## Hexadecapole of an octahedral molecule: a wrong attempt and its repair

Consider point charges $q_i$ with $O_h$ symmetry, with the origin at the centre and the axes along the three $C_4$ axes. At $\mathbf R=(X,Y,Z)$, farther out than every charge, the rank-4 potential $V_4$ obeys

$$4\pi\varepsilon_0V_4=\frac1{R^9}\sum_\kappa Q_{4\kappa}S_{4\kappa}(\mathbf R),\qquad Q_{4\kappa}=\sum_i q_iS_{4\kappa}(\mathbf r_i).$$

The real solid harmonics $S_{4\kappa}$, $\kappa=0,1c,1s,\dots,4s$, have Racah normalisation:

$$S_{40}=\tfrac18(35z^4-30z^2r^2+3r^4),\qquad S_{44c}=\tfrac{\sqrt{35}}8(x^4-6x^2y^2+y^4).$$

The traceless Cartesian moment $\Phi_{\alpha\beta\gamma\delta}=\frac1{24}\sum_iq_i\left[r^9\partial_\alpha\partial_\beta\partial_\gamma\partial_\delta\,r^{-1}\right]_{\mathbf r_i}$ satisfies $\Phi_{zzzz}=Q_{40}$.

### The wrong attempt

(i) Cubic symmetry and the vanishing trace $\Phi_{xxxx}+\Phi_{xxyy}+\Phi_{xxzz}=0$ leave one independent component, $\Phi=\Phi_{xxxx}=\Phi_{zzzz}=-2\Phi_{xxyy}$.
(ii) Hence $Q_{40}=\Phi$, and the other spherical components vanish.
(iii) With $\theta$ the polar angle of $\mathbf R$,

$$4\pi\varepsilon_0V_4=\Phi P_4(\cos\theta)/R^5\qquad\text{(wrong)}.$$

### The symptom

A threefold rotation carries the $z$ axis into the $x$ axis, so the potentials on them must agree at equal $R$. The attempt gives the ratio $P_4(0)/P_4(1)=3/8$. The equivalent directions $[110]$ and $[101]$ even receive opposite signs.

### The faulty line

Line (ii) confuses one *independent* component with one *nonzero* component. The fourfold rotation about $z$ admits $m=0$ and $m=4$. The reflection $y\to-y$ removes $Q_{44s}$ but leaves $Q_{44c}$. Dropping it imposes axial symmetry and breaks cubic symmetry.

### The mended derivation

Define $A=\sum_iq_ix_i^4$ and $B=\sum_iq_ix_i^2y_i^2$, both unchanged by permuting the axes. Then $\sum_iq_iz_i^2r_i^2=A+2B$ and $\sum_iq_ir_i^4=3(A+2B)$, so

$$Q_{40}=\tfrac74(A-3B)=\Phi,\qquad Q_{44c}=\tfrac{\sqrt{35}}4(A-3B)=\sqrt{\tfrac57}\,\Phi.$$

Keeping both terms gives

$$4\pi\varepsilon_0V_4=\frac{\Phi}{R^9}\left[S_{40}(\mathbf R)+\tfrac58(X^4-6X^2Y^2+Y^4)\right]=\frac{5\Phi}{2}\,\frac{X^4+Y^4+Z^4-\frac35R^4}{R^9},$$

which is invariant under $O_h$. In units of $V_0=\Phi/(4\pi\varepsilon_0R^5)$, the potential is $1$ along $C_4$ and $-2/3$ along $C_3$.

Six charges $q$ on the axes at distance $d$ have $A=2qd^4$ and $B=0$, hence $\Phi=\frac72qd^4$. A central charge contributes nothing to $\Phi$.

### Size of the error

Take an octahedral point-charge model of SF₆ with an assumed S–F length $d$ of 1.56 Å, an assumed fluorine charge $q$ of −0.25 $e$, and $-6q$ on sulfur. The model has $\Phi=$ −5.18 $e\,$Å⁴. At a distance $R$ of 5 Å, $V_0=$ −23.9 mV. The last column below is the Coulomb sum over the seven charges, containing all ranks.

| Direction | Wrong $V_4/V_0$ | Mended $V_4/V_0$ | Wrong $V_4$ (mV) | Mended $V_4$ (mV) | Coulomb sum (mV) |
|---|---|---|---|---|---|
| $[001]$ | $1$ | $1$ | −23.9 | −23.9 | −24.6 |
| $[100]$ | $3/8$ | $1$ | −8.95 | −23.9 | −24.6 |
| $[111]$ | $-7/18$ | $-2/3$ | 9.29 | 15.9 | 15.0 |
| $[110]$ | $3/8$ | $-1/4$ | −8.95 | 5.97 | 6.67 |
| $[101]$ | $-13/32$ | $-1/4$ | 9.70 | 5.97 | 6.67 |

The omitted term is $\frac58V_0\sin^4\theta\cos4\varphi$, with $\varphi$ the azimuth. It vanishes on the $z$ axis, so a check there misses the slip. Its magnitude peaks at 14.9 mV in the equatorial plane.

The wrong and the mended $V_4$ are compared with the Coulomb sum in the figure, for the SF₆ model at $R=$ 5 Å, along the arc $\varphi=\pi/4$ from $[001]$ through $[111]$ to $[110]$. The mended curve follows the Coulomb sum closely, apart from a small remainder due to higher ranks. The wrong curve starts out with the mended one on the $z$ axis, departs from it as $\sin^4\theta$, and reaches $[110]$ with the opposite sign, at −8.95 mV instead of 5.97 mV.

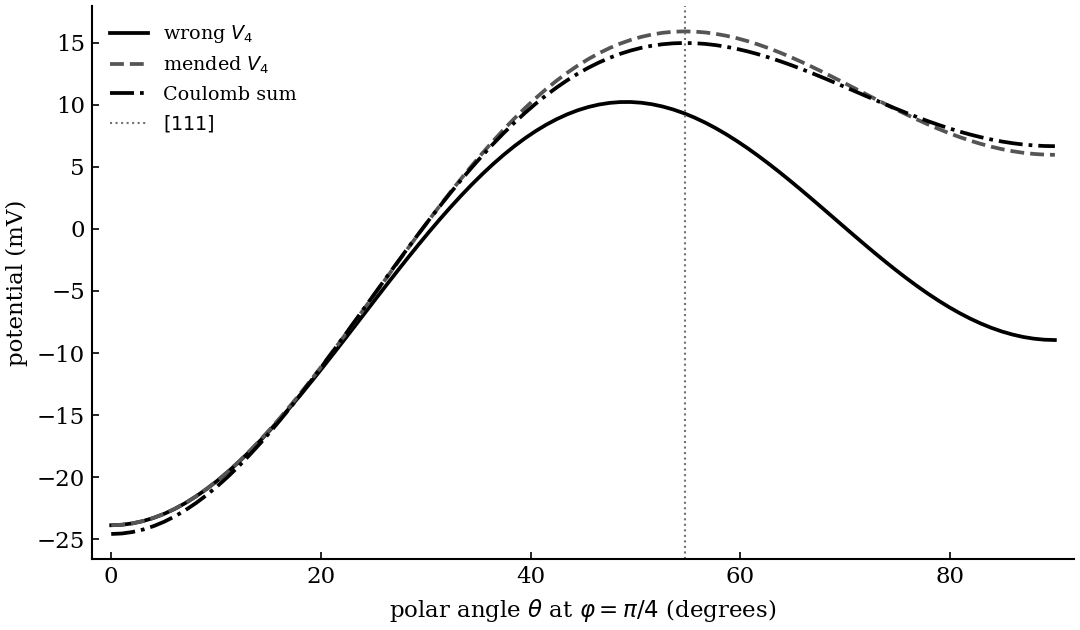

Since the harmonics are orthogonal and have equal norms on a sphere, the root-mean-square error divided by the root-mean-square $V_4$ is

$$\frac{|Q_{44c}|}{\sqrt{Q_{40}^2+Q_{44c}^2}}=\sqrt{\frac5{12}},$$

or 64.5 %, independent of $q$, $d$ and $R$.